\section*{Transducer gain of a two-port between arbitrary terminations}

\paragraph{Conventions.} All signals are phasors with time factor $e^{j\omega t}$ and rms magnitude. Port currents $I_1,I_2$ flow into the two-port. Both ports use the same real reference resistance $R_0>0$. The waves at port $k$ are
\begin{equation}
a_k=\frac{V_k+R_0I_k}{2\sqrt{R_0}},\qquad b_k=\frac{V_k-R_0I_k}{2\sqrt{R_0}},
\end{equation}
so $a_k$ enters the two-port and $b_k$ leaves it. The two-port is linear, contains no independent source, and obeys
\begin{equation}
b_1=S_{11}a_1+S_{12}a_2,\qquad b_2=S_{21}a_1+S_{22}a_2 .
\end{equation}
The reflection coefficient $\Gamma_s$ looks into the source and $\Gamma_L$ looks into the load. The source impedance $Z_s$ and the load impedance $Z_L$ have positive real parts. The terminated circuit is assumed to reach a sinusoidal steady state; Problem 6 proves this for the stage treated at the end.

\section*{Problem 1. Power in terms of waves}

(a) Express the average power entering port $k$ by $a_k$ and $b_k$. (b) A load $Z_L$ closes port 2. Relate $a_2$ to $b_2$ and find the load power.

\paragraph{Solution.} (a) The cross terms of the two squared magnitudes have opposite signs, and the other terms cancel:
\begin{equation}
|a_k|^2-|b_k|^2=\frac{|V_k+R_0I_k|^2-|V_k-R_0I_k|^2}{4R_0}
=\mathrm{Re}(V_kI_k^*).
\end{equation}
With rms phasors the right side is the average power entering the port.

(b) The current $I_2$ leaves the load, so $V_2=-Z_LI_2$. Hence
\begin{equation}
a_2=\frac{(R_0-Z_L)I_2}{2\sqrt{R_0}},\qquad
b_2=-\frac{(R_0+Z_L)I_2}{2\sqrt{R_0}},
\end{equation}
and therefore
\begin{equation}
a_2=\Gamma_Lb_2,\qquad \Gamma_L=\frac{Z_L-R_0}{Z_L+R_0}.
\end{equation}
The load receives the power that leaves port 2:
\begin{equation}
P_L=|b_2|^2-|a_2|^2=|b_2|^2\left(1-|\Gamma_L|^2\right).
\end{equation}

\section*{Problem 2. The source and its available power}

A voltage source $V_s$ in series with $Z_s$ drives port 1. Write the source as a relation between $a_1$ and $b_1$, and find the largest power it can deliver.

\paragraph{Solution.} The source imposes $V_1=V_s-Z_sI_1$. The wave definitions give $V_1=\sqrt{R_0}(a_1+b_1)$ and $I_1=(a_1-b_1)/\sqrt{R_0}$. Substitution and multiplication by $\sqrt{R_0}$ yield
\begin{equation}
(Z_s+R_0)a_1=\sqrt{R_0}\,V_s+(Z_s-R_0)b_1 .
\end{equation}
Division by $Z_s+R_0$ gives
\begin{equation}
a_1=b_s+\Gamma_sb_1,\qquad b_s=\frac{\sqrt{R_0}\,V_s}{Z_s+R_0},\qquad
\Gamma_s=\frac{Z_s-R_0}{Z_s+R_0}.
\end{equation}
The definition of $\Gamma_s$ also gives
\begin{equation}
1-|\Gamma_s|^2=\frac{4R_0\,\mathrm{Re}\,Z_s}{|Z_s+R_0|^2}>0 .
\end{equation}
The delivered power is $|a_1|^2-|b_1|^2$. Completing the square in $b_1$ turns it into
\begin{equation}
|b_s+\Gamma_sb_1|^2-|b_1|^2=\frac{|b_s|^2}{1-|\Gamma_s|^2}
-\left(1-|\Gamma_s|^2\right)\left|b_1-\frac{\Gamma_s^*b_s}{1-|\Gamma_s|^2}\right|^2 .
\end{equation}
The last term cannot raise the power. It vanishes for $b_1=\Gamma_s^*b_s/(1-|\Gamma_s|^2)$, which makes $a_1=b_s/(1-|\Gamma_s|^2)$ and $b_1/a_1=\Gamma_s^*$. An impedance $Z_s^*$ at the source terminals has this reflection coefficient, so the maximum is attained. The available power is
\begin{equation}
P_{\mathrm{av}}=\frac{|b_s|^2}{1-|\Gamma_s|^2}=\frac{|V_s|^2}{4\,\mathrm{Re}\,Z_s}.
\end{equation}

\section*{Problem 3. Mason's rule for the terminated two-port}

Find $b_2/b_s$ from the signal-flow graph and confirm it by elimination.

\paragraph{Solution.} The graph has the source node $b_s$ and the nodes $a_1,b_1,a_2,b_2$. Its branches are
\begin{center}
\begin{tabular}{ll}
Branch & Gain\\ \hline
$b_s\to a_1$ & $1$\\
$a_1\to b_1$ & $S_{11}$\\
$a_1\to b_2$ & $S_{21}$\\
$a_2\to b_1$ & $S_{12}$\\
$a_2\to b_2$ & $S_{22}$\\
$b_1\to a_1$ & $\Gamma_s$\\
$b_2\to a_2$ & $\Gamma_L$
\end{tabular}
\end{center}
There are three loops:
\begin{align}
a_1\to b_1\to a_1:&\quad \ell_1=S_{11}\Gamma_s,\\
a_2\to b_2\to a_2:&\quad \ell_2=S_{22}\Gamma_L,\\
a_1\to b_2\to a_2\to b_1\to a_1:&\quad \ell_3=S_{21}\Gamma_LS_{12}\Gamma_s .
\end{align}
Loops 1 and 2 share no node, while loop 3 touches both. The graph determinant is one, minus the sum of the loop gains, plus the product of the non-touching pair:
\begin{equation}
\Delta=1-\ell_1-\ell_2-\ell_3+\ell_1\ell_2
=(1-S_{11}\Gamma_s)(1-S_{22}\Gamma_L)-S_{12}S_{21}\Gamma_s\Gamma_L .
\end{equation}
The single forward path $b_s\to a_1\to b_2$ has gain $S_{21}$. It touches every loop, so its cofactor is 1. For $\Delta\neq0$,
\begin{equation}
\frac{b_2}{b_s}=\frac{S_{21}}{\Delta}.
\end{equation}
For the elimination, put $a_2=\Gamma_Lb_2$ into the two-port equations and use $a_1=b_s+\Gamma_sb_1$:
\begin{align}
(1-S_{22}\Gamma_L)b_2&=S_{21}a_1,\\
(1-S_{11}\Gamma_s)a_1&=b_s+S_{12}\Gamma_s\Gamma_Lb_2 .
\end{align}
Multiplying the first line by $1-S_{11}\Gamma_s$ and inserting the second gives $\Delta\,b_2=S_{21}b_s$, in agreement with Mason's rule.

\section*{Problem 4. Transducer gain}

(a) Find $G_T=P_L/P_{\mathrm{av}}$. (b) Split it into an input mismatch factor and the power gain from port 1 to the load.

\paragraph{Solution.} (a) Problems 1 and 2 give
\begin{equation}
G_T=\left(1-|\Gamma_s|^2\right)\left(1-|\Gamma_L|^2\right)\left|\frac{b_2}{b_s}\right|^2 .
\end{equation}
With Problem 3 this becomes
\begin{equation}
\boxed{G_T=\frac{\left(1-|\Gamma_s|^2\right)|S_{21}|^2\left(1-|\Gamma_L|^2\right)}
{\left|(1-S_{11}\Gamma_s)(1-S_{22}\Gamma_L)-S_{12}S_{21}\Gamma_s\Gamma_L\right|^2}}
\end{equation}
For $\Gamma_s=\Gamma_L=0$ it reduces to $|S_{21}|^2$.

(b) With the load connected, $b_2=S_{21}a_1/(1-S_{22}\Gamma_L)$. The reflection coefficient at port 1 is therefore
\begin{equation}
\Gamma_{\mathrm{in}}=\frac{b_1}{a_1}=S_{11}+\frac{S_{12}S_{21}\Gamma_L}{1-S_{22}\Gamma_L},
\end{equation}
and the determinant factorises as $\Delta=(1-S_{22}\Gamma_L)(1-\Gamma_{\mathrm{in}}\Gamma_s)$. Since $a_1=b_s/(1-\Gamma_{\mathrm{in}}\Gamma_s)$, the power entering port 1 is $P_{\mathrm{in}}=|a_1|^2(1-|\Gamma_{\mathrm{in}}|^2)$. For $|\Gamma_{\mathrm{in}}|<1$ this gives $G_T=M_sG_P$ with
\begin{align}
M_s&=\frac{P_{\mathrm{in}}}{P_{\mathrm{av}}}
=\frac{(1-|\Gamma_s|^2)(1-|\Gamma_{\mathrm{in}}|^2)}{|1-\Gamma_{\mathrm{in}}\Gamma_s|^2},\\
G_P&=\frac{P_L}{P_{\mathrm{in}}}
=\frac{|S_{21}|^2(1-|\Gamma_L|^2)}{(1-|\Gamma_{\mathrm{in}}|^2)|1-S_{22}\Gamma_L|^2}.
\end{align}

\section*{Problem 5. Scattering parameters of a common-source stage}

A 65 nm CMOS common-source stage is represented by a small-signal model with these assumed parameters:
\begin{center}
\begin{tabular}{lll}
Quantity & Symbol & Assumed value\\ \hline
Transconductance & $g_m$ & 40 mS\\
Output conductance & $g_{ds}$ & 4 mS\\
Gate--source capacitance & $C_{gs}$ & 40 fF\\
Gate--drain capacitance & $C_{gd}$ & 12 fF\\
Drain--ground capacitance & $C_{db}$ & 20 fF\\
Series gate resistance & $R_g$ & 10 $\Omega$
\end{tabular}
\end{center}
The source terminal and the body are grounded. Port 1 is the outer gate terminal and port 2 the drain. Find the scattering parameters at 24 GHz for $R_0=50\,\Omega$.

\paragraph{Solution.} Let $V_g$ be the voltage behind $R_g$, and set $C_1=C_{gs}+C_{gd}$ and $C_2=C_{gd}+C_{db}$. The currents are $I_1=y_{11}V_g+y_{12}V_2$ and $I_2=y_{21}V_g+y_{22}V_2$, with
\begin{align}
y_{11}&=j\omega C_1, & y_{12}&=-j\omega C_{gd},\\
y_{21}&=g_m-j\omega C_{gd}, & y_{22}&=g_{ds}+j\omega C_2 .
\end{align}
The gate resistance imposes $V_g=V_1-R_gI_1$. With $q=1+R_gy_{11}$ it follows that $V_g=(V_1-R_gy_{12}V_2)/q$, and the admittances at the ports are
\begin{equation}
Y_{11}=\frac{y_{11}}{q},\quad Y_{12}=\frac{y_{12}}{q},\quad
Y_{21}=\frac{y_{21}}{q},\quad Y_{22}=y_{22}-\frac{R_gy_{12}y_{21}}{q}.
\end{equation}
Let $h_{ik}=R_0Y_{ik}$ be the elements of the matrix $h$. The wave definitions read $a=(1+h)V/(2\sqrt{R_0})$ and $b=(1-h)V/(2\sqrt{R_0})$ in matrix form, so $S=(1-h)(1+h)^{-1}$. Written out, with $D=(1+h_{11})(1+h_{22})-h_{12}h_{21}$,
\begin{align}
S_{11}&=\frac{(1-h_{11})(1+h_{22})+h_{12}h_{21}}{D}, & S_{12}&=-\frac{2h_{12}}{D},\\
S_{22}&=\frac{(1+h_{11})(1-h_{22})+h_{12}h_{21}}{D}, & S_{21}&=-\frac{2h_{21}}{D}.
\end{align}
The model gives
\begin{center}
\begin{tabular}{lrr}
Parameter & Real part & Imaginary part\\ \hline
$S_{11}$ & $0.4915$ & $-0.7139$\\
$S_{12}$ & $0.0823$ & $0.0882$\\
$S_{21}$ & $-1.8680$ & $1.9082$\\
$S_{22}$ & $0.4033$ & $-0.4512$
\end{tabular}
\end{center}

\section*{Problem 6. Existence of the steady state}

The source of the stage is an assumed resistance $R_s=50\,\Omega$ in series with an assumed ideal inductor $L_s=0.5$ nH. The load is an assumed resistance $R_L=100\,\Omega$ in parallel with an assumed ideal inductor $L_p=2$ nH to signal ground. Show that all natural modes decay, and find $V_2/V_s$.

\paragraph{Solution.} Put $R_t=R_s+R_g$, $Z_t=R_t+sL_s$ and $g=g_{ds}+1/R_L$, with complex frequency $s$. The current balance at the inner gate, multiplied by $Z_t$, and the balance at the drain, multiplied by $sL_p$, are
\begin{align}
(1+sC_1Z_t)V_g-sC_{gd}Z_tV_2&=V_s,\\
sL_p(g_m-sC_{gd})V_g+(1+sL_pg+s^2L_pC_2)V_2&=0 .
\end{align}
The determinant of this system is $Q(s)=c_4s^4+c_3s^3+c_2s^2+c_1s+1$, where
\begin{align}
c_4&=L_sL_p(C_1C_2-C_{gd}^2),\\
c_3&=L_p\left[L_s(C_1g+C_{gd}g_m)+R_t(C_1C_2-C_{gd}^2)\right],\\
c_2&=C_1L_s+C_2L_p+R_tL_p(C_1g+C_{gd}g_m),\\
c_1&=C_1R_t+gL_p .
\end{align}
Since $C_1C_2>C_{gd}^2$, all coefficients are positive. By the Routh--Hurwitz criterion the four zeros of $Q$ then lie in the left half-plane if $c_1c_2c_3>c_4c_1^2+c_3^2$. For the assumed values
\begin{equation}
\frac{c_4c_1^2+c_3^2}{c_1c_2c_3}=0.335<1 ,
\end{equation}
so every natural mode decays and the steady state exists. Solving the two balances gives
\begin{equation}
\frac{V_2}{V_s}=-\frac{sL_p(g_m-sC_{gd})}{Q(s)} .
\end{equation}

\section*{Problem 7. Gain of the stage at 24 GHz}

Evaluate $G_T$ for the stage of Problem 5 with the terminations of Problem 6. Check the result from the node voltages and separate the input mismatch.

\paragraph{Solution.} The terminations are
\begin{equation}
Z_s=R_s+j\omega L_s,\qquad \frac{1}{Z_L}=\frac{1}{R_L}+\frac{1}{j\omega L_p}.
\end{equation}
Their reflection coefficients, and the determinant formed with the scattering parameters of Problem 5, are
\begin{center}
\begin{tabular}{lrr}
Quantity & Real part & Imaginary part\\ \hline
$\Gamma_s$ & $0.3624$ & $0.4807$\\
$\Gamma_L$ & $0.3172$ & $0.1456$\\
$\Delta$ & $0.3970$ & $0.1250$
\end{tabular}
\end{center}
The boxed formula then gives
\begin{equation}
G_T=23.0,\qquad 10\log_{10}G_T=13.63\ \mathrm{dB}.
\end{equation}

\emph{Check.} The ideal inductors absorb no average power. Hence $P_{\mathrm{av}}=|V_s|^2/(4R_s)$ and $P_L=|V_2|^2/R_L$, so that
\begin{equation}
G_T=\frac{4R_s}{R_L}\left|\frac{V_2}{V_s}\right|^2_{s=j\omega}=23.0.
\end{equation}
This expression contains no $R_0$: the reference resistance changes the scattering parameters and reflection coefficients, but cancels from the gain.

\emph{Input mismatch.} The loaded stage has $|\Gamma_{\mathrm{in}}|=0.843$, which is below 1, so the split of Problem 4 applies:
\begin{center}
\begin{tabular}{lr}
Contribution & Value in dB\\ \hline
Input mismatch $M_s$ & $-1.54$\\
Power gain $G_P$ & $15.17$\\
Transducer gain $G_T$ & $13.63$
\end{tabular}
\end{center}
With $R_0$ at both ports the gain would be $|S_{21}|^2$, or $8.53$ dB. The chosen terminations raise it by $5.09$ dB. Dropping the feedback term $S_{12}S_{21}\Gamma_s\Gamma_L$ from $\Delta$, with the other entries unchanged, would give $14.22$ dB instead of $13.63$ dB.

The plot below shows $G_T$ and $|S_{21}|^2$ in dB against frequency, with all element values of the stage and its terminations held fixed and $R_0=50\,\Omega$. The chosen terminations raise the gain only over a limited band: $G_T$ peaks somewhat below 24 GHz and falls under $|S_{21}|^2$ towards both ends of the plotted range.

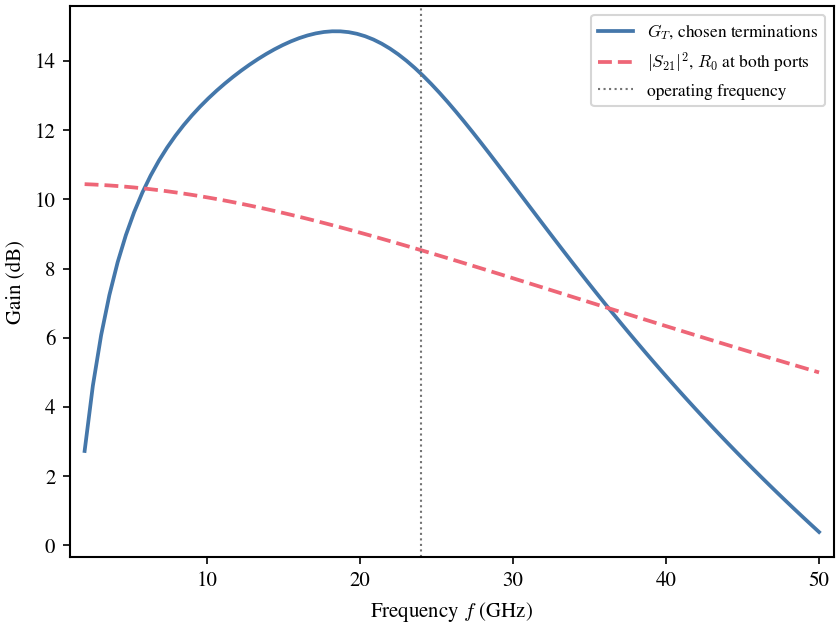

The transducer gain of the model stage between the stated terminations is thus $13.63$ dB at 24 GHz.